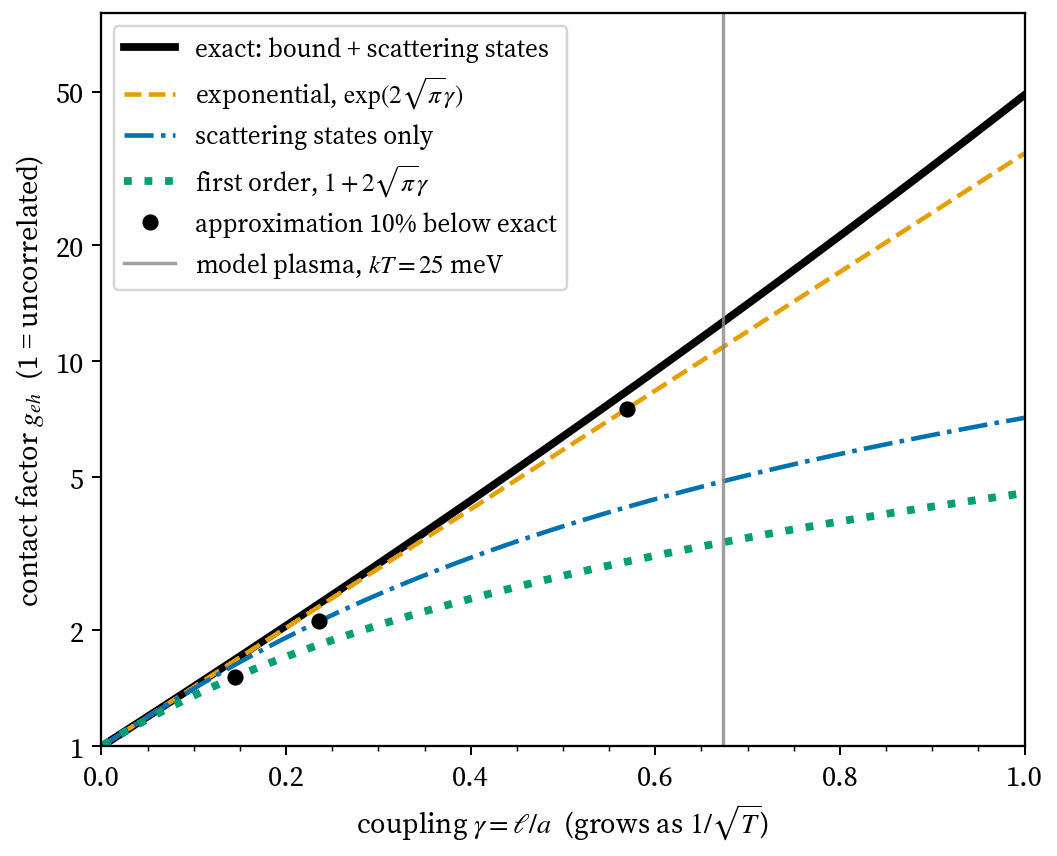

**Exercise**

In a dilute plasma of electrons and holes, attraction raises the electron density at the position of a hole by the contact factor $g_{eh}$. A recombination process of very short range speeds up by the same factor. The curves follow from the exact states of an unscreened Coulomb pair in thermal equilibrium, with Maxwell–Boltzmann statistics.

The coupling $\gamma$ compares the thermal length $\ell=\hbar/\sqrt{2\mu kT}$ with the pair's Bohr radius $a$, where $\mu$ is the reduced mass. Equivalently, $\gamma^2=E_b/kT$, with $E_b$ the binding energy of the lowest pair state. The grey line marks a plasma with round model parameters, not those of a particular material; its $E_b$ is 11.3 meV. Keep the masses and dielectric constant fixed when the temperature changes.

1. At the grey line, what share of the contact density comes from bound pairs?
2. To what $kT$ must this plasma be heated before leaving out the bound states costs only 10%? Express the result in units of $E_b$ too.
3. At that temperature, may the attraction be ignored altogether? Estimate the $kT$ at which it would raise the contact density by only 10%.
4. Suppose you know only the first-order excess, $2\sqrt\pi\,\gamma$. At the temperature of part 2, should you add it to 1 or exponentiate it? Does your choice still meet a 10% tolerance at the grey line?

**Solution**

**1.** Along the grey line, the black curve lies near 12.6 and the blue one near 4.9. Their difference is the bound part:

$$1-\frac{4.9}{12.6}\approx 0.61 .$$

Bound pairs supply about three fifths of the contact density, although $kT$ is more than twice $E_b$. Dilution doesn't remove this share. The number of bound pairs is proportional to the product of the electron and hole densities, and so is the number of chance encounters. Bound carriers can therefore be a tiny minority of all carriers and still dominate contact.

**2.** The dot on the blue curve marks the required coupling, $\gamma\approx0.24$. Hence

$$\frac{kT}{E_b}=\frac{1}{\gamma^2}\approx\frac{1}{0.24^2}\approx17,
\qquad kT\approx0.2\ \text{eV}.$$

The bound states fade slowly because their contribution has no exponential cutoff at high temperature. Their Boltzmann factors approach 1, leaving a contribution of about $17\gamma^3$, which falls only as $T^{-3/2}$. "Hotter than the binding energy" is thus a poor criterion for dropping them.

**3.** No. The blue dot lies at about 2.1, which is 90% of the exact value, so

$$g_{eh}\approx\frac{2.1}{0.9}\approx2.3 .$$

Attraction still more than doubles the contact density. The scattering states alone, at 2.1, would double it: unbound carriers are also drawn together.

For an enhancement of only 10%, go to the far left, where all four curves merge and first order suffices:

$$2\sqrt\pi\,\gamma\approx0.1
\quad\Rightarrow\quad \gamma\approx0.028,
\qquad kT\approx\frac{11.3\ \text{meV}}{0.028^2}\approx14\ \text{eV}.$$

That is far outside the range of a semiconductor band model. In this dilute plasma, heating can make the bound states a small correction, but it can't realistically do the same for the attraction.

**4.** Exponentiate it. Follow a vertical line through the blue dot: the orange curve almost coincides with the black one, while the teal curve lies about a fifth below it. The exponential contains no explicit list of bound states, yet it includes much of their effect. The exact factor is a thermal average of an exponential over all relative paths of the pair, bound and unbound alike. Replacing this by the exponential of the average keeps the repeated action of the attraction but misses the fluctuations between paths, so it gives a lower bound.

For the grey line, compare its position with that of the orange curve's dot. The line lies to the right, where the gap to the black curve has grown beyond 10%. The exponential narrowly fails the tolerance there, whereas leaving out the bound states loses more than half the answer.